Closing a film of Ag hemispheres on indium tin oxide

Problem

Ag is electrodeposited on indium tin oxide from sparse nuclei of density N = 10⁹ cm⁻². I call the film closed when the expected uncovered area fraction has fallen to u = 0.01.
(a) Find the hemisphere radius r and the mean thickness h at closure.
(b) Find the nucleus density N₂ that gives closure at a mean thickness h₂ = 50 nm.

Model

I place the nuclei independently and uniformly on a large flat substrate and ignore its edges. All nuclei start together and grow as hemispheres of equal radius r about fixed centres. Where hemispheres overlap, I count the shared volume once. Mean thickness is the deposit volume per substrate area.

Solution

Step 1: uncovered fraction. With M centres on an area M/N, the chance that none falls in a chosen area A is (1 − NA/M)^M. For M → ∞ this becomes exp(−NA). A substrate point is bare if no centre lies within r of it, so A = πr² and

u = exp(−πNr²).

This is positive at every finite r, which is why closure needs a threshold. I define the length L = 1/√(πN) and the pure number x = r/L. Then x = √(ln(1/u)).

Step 2: mean thickness. The deposit above a substrate point is thicker than z, with 0 ≤ z < r, if at least one centre lies within √(r² − z²) of that point. The probability of this is

P(z) = 1 − exp[−πN(r² − z²)].

The mean of a non-negative thickness is the integral of P over z:

h = ∫₀ʳ P(z) dz = r − exp(−πNr²) ∫₀ʳ exp(πNz²) dz.

With z = Lt and Dawson's integral D(x) = exp(−x²) ∫₀ˣ exp(t²) dt, I get

h = r − L D(x) = L [x − D(x)].

For small x, D(x) = x − 2x³/3 + …, so h → N(2πr³/3). That is the volume of separate hemispheres per area, as it must be.

Step 3: numbers for (a).

L = 1/√(π × 10⁹ cm⁻²) = 178.4 nm
x = √(ln(1/0.01)) = 2.146
D(x) = 0.2736
r = Lx = 382.9 nm
h = 178.4 nm × (2.146 − 0.2736) = 334.0 nm

I check h by a second route. The distance s from a substrate point to its nearest centre has the probability density 2πNs exp(−πNs²), and the thickness there is √(r² − s²) for s < r and zero otherwise. Averaging gives

h = ∫₀ʳ √(r² − s²) 2πNs exp(−πNs²) ds = 334.0 nm,

in agreement.

Step 4: numbers for (b). Fixed u fixes x, and so x − D(x). Hence h is proportional to L, that is, to N^(−1/2). Solving for the density:

N₂ = [x − D(x)]²/(πh₂²) = 4.46 × 10¹⁰ cm⁻².

The radius at closure is then r₂ = x/√(πN₂) = 57.3 nm.

Mean thickness h is plotted against the uncovered fraction u for the fixed nucleus densities N = 10⁹ cm⁻² and N₂ = 4.46 × 10¹⁰ cm⁻². At the threshold u = 0.01 the curves pass through 334 nm and 50 nm. Both continue to rise towards smaller u, so a stricter threshold for closure requires a thicker deposit at either density.

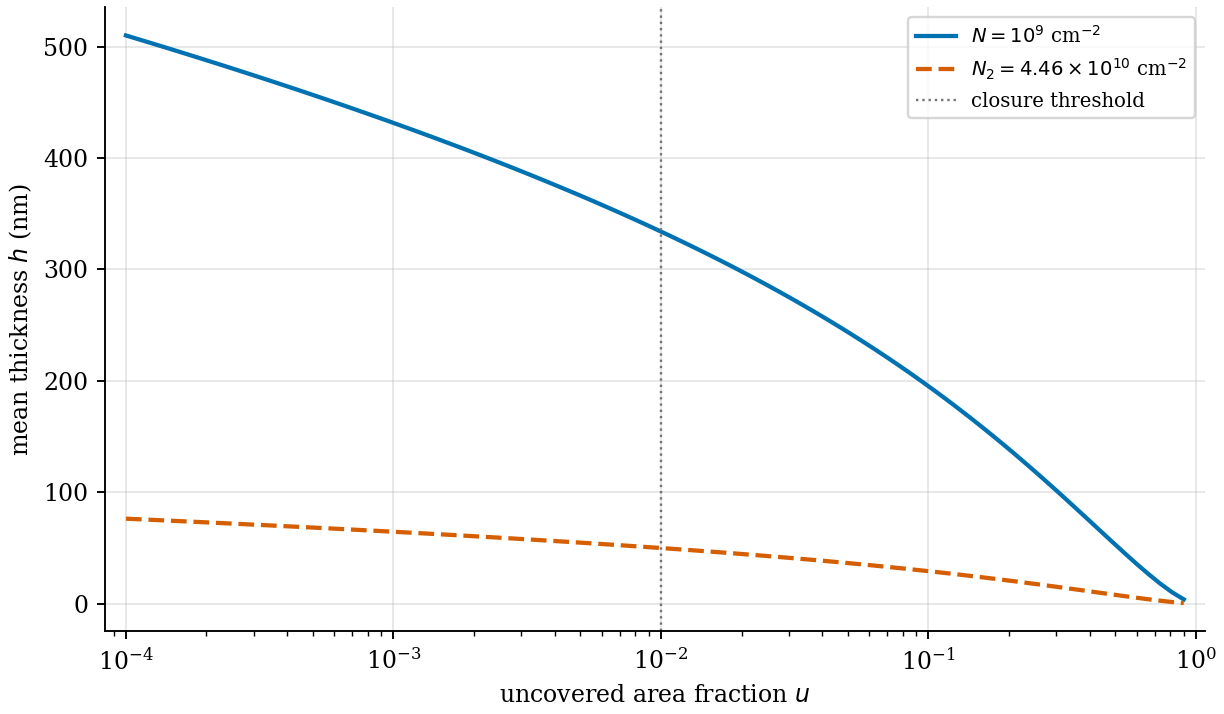

Answer

(a) r = 383 nm and h = 334 nm.
(b) N₂ = 4.46 × 10¹⁰ cm⁻², which is 44.6 times the original density. This factor equals (h/h₂)².